\section*{Hot-electron capture at a DX-type centre: from rates to lattice surfaces}

\subsection*{1. Task and data}

Model system: deep donors of the DX type in the AlGaAs layer of a transistor. ``DX type'' means here that the lattice rearranges along one coordinate $Q$ when the centre captures an electron. The drain field heats the electrons to $T_e$, and the lattice stays at $T$. The capture coefficient $c(T_e,T)$ is the capture rate per centre divided by the electron density.

The following readings are made for this exercise and rounded as data are. The $\pm$ values are independent standard errors.

\begin{itemize}
\item Lattice at $T=100$ K, electrons at $T_e=140$ K: the ratio $G=c(T_e,T)/c(T,T)$ is $1.37\pm0.02$.
\item Electrons and lattice both at $T$: the local slope $E_a=-d\ln c/d(1/kT)$ at $T=100$ K is $106\pm2$ meV.
\end{itemize}

The phonon energy is an assumed parameter, $\hbar\omega=10$ meV. Wanted: the relaxation energy $\lambda$, the energy $\Delta E$ released by capture from the band edge, the height $V_c$ of the surface crossing, and their errors.

\subsection*{2. Premises and conventions}

\begin{itemize}
\item $Q$ is mass-weighted, so that kinetic energy is $\dot Q^2/2$.
\item $V_i(Q)$ belongs to the electron at the band edge, with minimum value 0 at $Q=0$. $V_f(Q)$ belongs to the captured electron, with minimum value $-\Delta E$ at $Q=\Delta Q>0$.
\item $\lambda=V_i(\Delta Q)$ for the equal parabolas of section 4, and $\Delta E>0$.
\item An electron of kinetic energy $\varepsilon$ lowers the final surface to $V_f-\varepsilon$ relative to the initial one.
\item $E$ is the vibrational energy on $V_i$, and it lies below the crossing.
\item The factor in front of the exponential is a constant, independent of $E$, $\varepsilon$ and $T$.
\item The electrons are nondegenerate, in a parabolic band, with a Maxwellian distribution.
\end{itemize}

\subsection*{3. Surfaces of any shape}

Landau's semiclassical overlap gives
\begin{equation}
k(E,\varepsilon)\propto e^{-\Phi},\qquad \Phi=\frac{2}{\hbar}\left(A_i+sA_f\right),
\end{equation}
with the under-barrier actions, each taken positive between its turning point and the crossing $Q_c$,
\begin{equation}
A_i=\left|\int\!\sqrt{2(V_i-E)}\,dQ\right|,\qquad
A_f=\left|\int\!\sqrt{2(V_f-\varepsilon-E)}\,dQ\right| .
\end{equation}
If $Q_c$ lies between the two turning points, the path runs up one surface and down the other, and $s=+1$. If both turning points lie on the same side of $Q_c$, the path turns back at $Q_c$, and $s=-1$. For equal parabolas these are the cases $\Delta E+\varepsilon<\lambda$ and $\Delta E+\varepsilon>\lambda$.

Differentiate $\Phi$. The integrands vanish at the turning points. At $Q_c$ they are equal, so the two contributions from its displacement cancel. What remains are the imaginary times
\begin{equation}
\tau_{i}=\left|\int\!\frac{dQ}{\sqrt{2(V_i-E)}}\right|,\qquad
\tau_{f}=\left|\int\!\frac{dQ}{\sqrt{2(V_f-\varepsilon-E)}}\right| ,
\end{equation}
\begin{equation}
\frac{\partial\Phi}{\partial E}=-\frac{2}{\hbar}(\tau_i+s\tau_f),\qquad
\frac{\partial\Phi}{\partial\varepsilon}=-\frac{2s}{\hbar}\tau_f .
\end{equation}

The lattice is thermal. Take the exponent at its maximum over $E$, assumed to lie inside the allowed range:
\begin{equation}
F=\max_E\left[-\frac{E}{kT}-\Phi(E,\varepsilon)\right],\qquad
\tau_i+s\tau_f=\frac{\hbar}{2kT}.
\end{equation}
Call the maximising energy $E_s$. Since $F$ is stationary in $E$, its derivatives are the explicit ones:
\begin{equation}
-\frac{\partial F}{\partial(1/kT)}=E_s,\qquad
\frac{\partial F}{\partial\varepsilon}=\frac{2s}{\hbar}\tau_f\equiv-\frac{1}{E^*}.
\end{equation}
To first order in $\varepsilon$ the electron energy multiplies the rate by $e^{-\varepsilon/E^*}$. The sign of $E^*$ is that of $-s$. Averaging over the Maxwellian gives
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty\!\frac{\sqrt{\varepsilon}\,d\varepsilon}{(kT_e)^{3/2}}\,
e^{-\varepsilon/kT_e-\varepsilon/E^*}=\left(1+\frac{kT_e}{E^*}\right)^{-3/2},
\end{equation}
provided $1+kT_e/E^*>0$.

The data have $G>1$ with $T_e>T$. Hence $E^*<0$ and $s=+1$: the crossing lies between the turning points. Define
\begin{equation}
x=-\frac{kT}{E^*}=\frac{\tau_f}{\tau_i+\tau_f},\qquad r=\frac{T_e}{T}.
\end{equation}
Thus $x$ is the share of the imaginary time spent under the final surface, whatever the shape of the surfaces. The ratio of two averages is
\begin{equation}
G=\left(\frac{1-x}{1-rx}\right)^{3/2}
\quad\Rightarrow\quad
x=\frac{1-g}{r-g},\qquad g=G^{-2/3}.
\end{equation}

\subsection*{4. Parabolic surfaces}

Let $V_i=\omega^2Q^2/2$ and $V_f=\omega^2(Q-\Delta Q)^2/2-\Delta E$, so $\lambda=\omega^2\Delta Q^2/2$. Put $\theta=\hbar\omega/2kT$. With $s=+1$,
\begin{equation}
\omega\tau_f=\theta x,\qquad \omega\tau_i=\theta(1-x).
\end{equation}
In imaginary time the path starts at rest at distance $a$ from the initial minimum and ends at rest at distance $b$ from the final one. At the crossing, position and momentum match:
\begin{equation}
a\cosh\omega\tau_i+b\cosh\omega\tau_f=\Delta Q,\qquad
a\sinh\omega\tau_i=b\sinh\omega\tau_f .
\end{equation}
Eliminating $b$ gives $a=\Delta Q\,\sinh\omega\tau_f/\sinh\theta$, and by symmetry $b=\Delta Q\,\sinh\omega\tau_i/\sinh\theta$. The energies are $E_s=\omega^2a^2/2$ and, for $\varepsilon=0$, $E_s+\Delta E=\omega^2b^2/2$. With $\sinh^2u-\sinh^2v=\sinh(u+v)\sinh(u-v)$,
\begin{equation}
E_s=\lambda\frac{\sinh^2\theta x}{\sinh^2\theta},\qquad
\Delta E=\lambda\frac{\sinh[\theta(1-2x)]}{\sinh\theta}.
\end{equation}
Solving the second relation for $x$ returns the harmonic slope, with $S=\lambda/\hbar\omega$ and $p=\Delta E/\hbar\omega$:
\begin{equation}
\frac{1}{E^*}=\frac{1}{\hbar\omega}\left[\operatorname{arcsinh}\!\left(\frac{p\sinh\theta}{S}\right)-\theta\right].
\end{equation}

The crossing height follows from the initial parabola alone, because $Q_c=a\cosh\omega\tau_i$:
\begin{equation}
V_c=E_s\cosh^2[\theta(1-x)].
\end{equation}
The final surface may be anharmonic here. When it is the equal parabola, the same number is $(\lambda-\Delta E)^2/4\lambda$.

\subsection*{5. First inversion}

Set $E_s=E_a$ for now. This leaves out the temperature dependence of the electron average, which section 6 restores as a check. Then
\begin{equation}
\lambda=E_a\frac{\sinh^2\theta}{\sinh^2\theta x},\qquad
\Delta E=\lambda\frac{\sinh[\theta(1-2x)]}{\sinh\theta}.
\end{equation}
With $\theta=0.580$ and $r=1.40$ the ratio $G$ gives $x_0=0.321$, hence $\lambda_0=1130$ meV and $\Delta E_0=386$ meV.

\subsection*{6. Curvature of the exponent}

The slope $1/E^*$ itself changes with $\varepsilon$. Replace $\Delta E$ by $\Delta E+\varepsilon$ in the harmonic slope and differentiate at $\varepsilon=0$:
\begin{equation}
\frac{d}{d\varepsilon}\frac{1}{E^*}=\frac{\sinh\theta}{\hbar\omega\,\lambda\cosh\varphi}>0,\qquad
\varphi=\operatorname{arcsinh}\frac{\Delta E\sinh\theta}{\lambda}.
\end{equation}
The gain per unit of electron energy therefore falls as $\varepsilon$ rises, and the linear exponent overstates $G$ for given surfaces.

The full exponent is found by integrating $\partial F/\partial\Delta E=(\theta-\varphi)/\hbar\omega$ from $\Delta E=\lambda$. There the crossing sits at the initial minimum and $F=0$. The result is
\begin{equation}
F(\Delta E)=\frac{1}{\hbar\omega}\left[\Delta E\,(\theta-\varphi)-\lambda\,\frac{\cosh\theta-\cosh\varphi}{\sinh\theta}\right].
\end{equation}
The electron average without linearisation is
\begin{equation}
M(T_e)=\frac{2}{\sqrt\pi}\int_0^\infty\!\frac{\sqrt\varepsilon\,d\varepsilon}{(kT_e)^{3/2}}\,
e^{-\varepsilon/kT_e+F(\Delta E+\varepsilon)-F(\Delta E)},
\end{equation}
and $G_{\rm full}=M(T_e)/M(T)$. Let $G_{\rm lin}(x)$ be the closed form of section 3 and $X(\ln G)$ its inverse. The condition $G_{\rm full}=G$ becomes a fixed-point equation,
\begin{equation}
x=X\big(\ln G+\delta(x)\big),\qquad \delta=\ln\frac{G_{\rm lin}}{G_{\rm full}},
\end{equation}
where $\lambda$ and $\Delta E$ in $\delta$ follow from $x$ and $E_a$ as in section 5. Start with $x_0$ and iterate:

\begin{center}
\begin{tabular}{lccc}
pass & $x$ & $\lambda$ (meV) & $\Delta E$ (meV)\\
0 & 0.321 & 1130 & 386\\
1 & 0.339 & 1020 & 313\\
2 & 0.342 & 998 & 300\\
limit & 0.343 & 992 & 296
\end{tabular}
\end{center}

Near the fixed point successive steps shrink by $q=X'\delta'$. The table gives the estimate
\begin{equation}
q=\frac{x_2-x_1}{x_1-x_0}=0.214,\qquad x=x_1+\frac{x_2-x_1}{1-q},
\end{equation}
the second formula being the sum of a geometric series. Inserted into the full average, the last row returns $G=1.370$.

Now the slope. With electrons and lattice at the same $T$, differentiate $\ln c=\text{const}+F(\Delta E)+\ln M(T)$:
\begin{equation}
E_a=\langle E_s(\varepsilon)+\varepsilon\rangle-\tfrac32kT ,
\end{equation}
where the average has the weight of the integrand of $M(T)$. The last row gives $E_a=106.1$ meV. The shift from the reading is less than a quarter of its standard error, so $E_s=E_a$ is retained.

\subsection*{7. How errors carry through}

Differentiating $\ln G_{\rm lin}(x)$ and inverting,
\begin{equation}
X'=\frac{dx}{d\ln G_{\rm lin}}=\frac{2}{3}\,\frac{(1-x)(1-rx)}{r-1}.
\end{equation}
For the corrected $x$, differentiate the fixed-point equation: $dx=X'(d\ln G+\delta'dx)$. Therefore
\begin{equation}
\sigma_x=\frac{X'}{1-q}\,\frac{\sigma_G}{G}=0.011.
\end{equation}
Curvature thus enlarges the error by $1/(1-q)=1.27$.

The correction $\delta$ also depends on $E_a$. At fixed $x$ the curvature of the exponent varies as $1/\lambda\propto1/E_a$, so to leading order $\delta$ changes by $\delta\,\sigma_{E}/E_a$, with $\sigma_E$ the error of $E_a$. This is less than a tenth of $\sigma_G/G$ and is dropped.

The logarithms of the three results each contain $\ln E_a$ once. Their derivatives with respect to $x$ are
\begin{align}
\alpha_\lambda&=-2\theta\coth\theta x,\\
\alpha_{\Delta E}&=-2\theta\coth\theta x-2\theta\coth[\theta(1-2x)],\\
\alpha_{V}&=-2\theta\tanh[\theta(1-x)].
\end{align}
For $y=\lambda,\Delta E,V_c$ and independent readings,
\begin{equation}
\left(\frac{\sigma_y}{y}\right)^2=\left(\frac{\sigma_E}{E_a}\right)^2+\alpha_y^2\sigma_x^2 .
\end{equation}
The numerical coefficients are $\alpha_\lambda=-5.90$, $\alpha_{\Delta E}=-12.4$ and $\alpha_V=-0.422$.

The errors of $\lambda$ and $\Delta E$ are correlated, since both move with the same $x$ and $E_a$:
\begin{equation}
\rho=\frac{(\sigma_E/E_a)^2+\alpha_\lambda\alpha_{\Delta E}\sigma_x^2}
{(\sigma_\lambda/\lambda)(\sigma_{\Delta E}/\Delta E)}=0.989.
\end{equation}

\subsection*{8. Result}

\begin{center}
\begin{tabular}{lcc}
quantity & value (meV) & standard error (meV)\\
$\lambda$ & 992 & 65\\
$\Delta E$ & 296 & 39\\
$V_c$ & 122 & 2.4
\end{tabular}
\end{center}

The slope energy is $E^*=-25.1$ meV. These are parameters of the model, conditional on the assumed $\hbar\omega$.

How far does an error in the capture ratio move the three energies? The plot shows $\lambda$, $\Delta E$ and $V_c$, corrected for curvature, against $G$ at fixed $E_a=106$ meV, $T=100$ K, $T_e=140$ K and $\hbar\omega=10$ meV; vertical lines mark the reading and one standard error on either side. Between the outer lines $\lambda$ and $\Delta E$ fall clearly as $G$ rises, while $V_c$ stays nearly level.

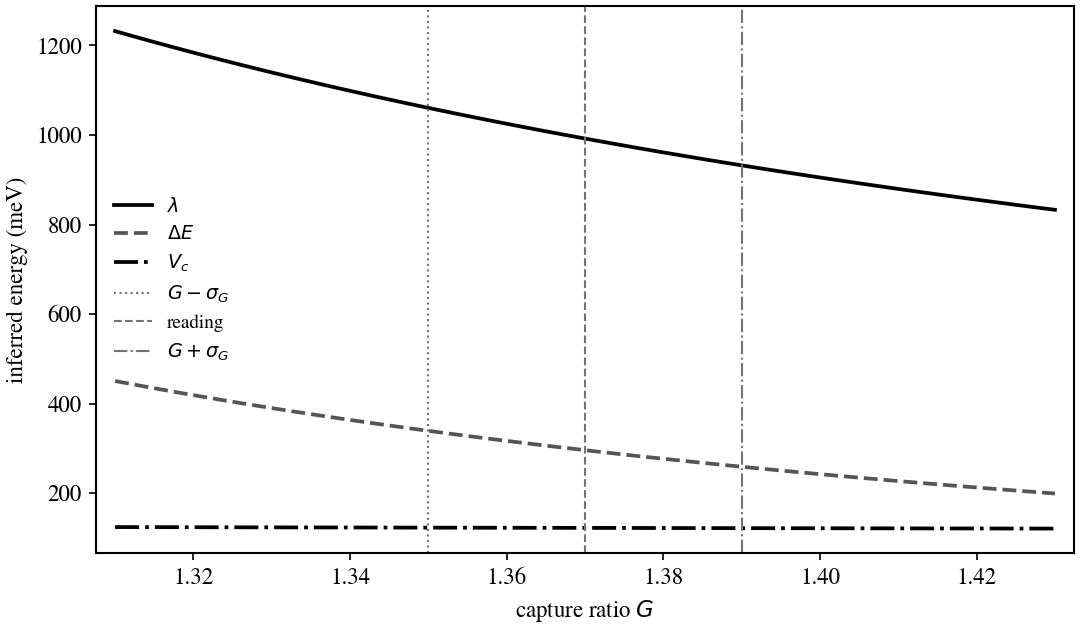

\begin{itemize}
\item \textit{Tunnelling.} $V_c$ exceeds $E_a$ by 16.2 meV. Capture passes below the crossing, and reading the slope $E_a$ as the crossing height would put it too low by this amount.

\item \textit{What the pair of readings fixes.} $V_c$ has the smallest relative error of the three, and $\Delta E$ the largest. A share of 98.0\% of the variance of $\Delta E$ comes from $G$. A better ratio measurement is the way to a better $\Delta E$.

\item \textit{Choice of electron temperature.} Write $(1-rx)/(r-1)=-x+(1-x)/(r-1)$. At fixed $\sigma_G/G$, $X'$ falls as $r$ grows, so hotter electrons sharpen the linear inversion. The mean energy in the linear weight, $\tfrac32kT_e/(1-rx)$, grows at the same time, and with it the part played by curvature.

\item \textit{Role of the phonon energy.} For $\theta\to0$ at fixed $x$ the formulas become $\lambda=E_a/x^2$, $\Delta E=\lambda(1-2x)$ and $V_c=E_a$, without $\hbar\omega$. At the inferred $x$ this limit gives $\lambda=900$ meV, below the value in the table.

\item \textit{Front factor.} If the constant were replaced by a factor $T^n$, it would add $nkT$ to $E_a$, and $E_s=E_a-nkT$. At fixed $x$ all three energies scale with $E_s$. For $n=\pm1/2$ they shift by 4.1\%, downward for the plus sign.
\end{itemize}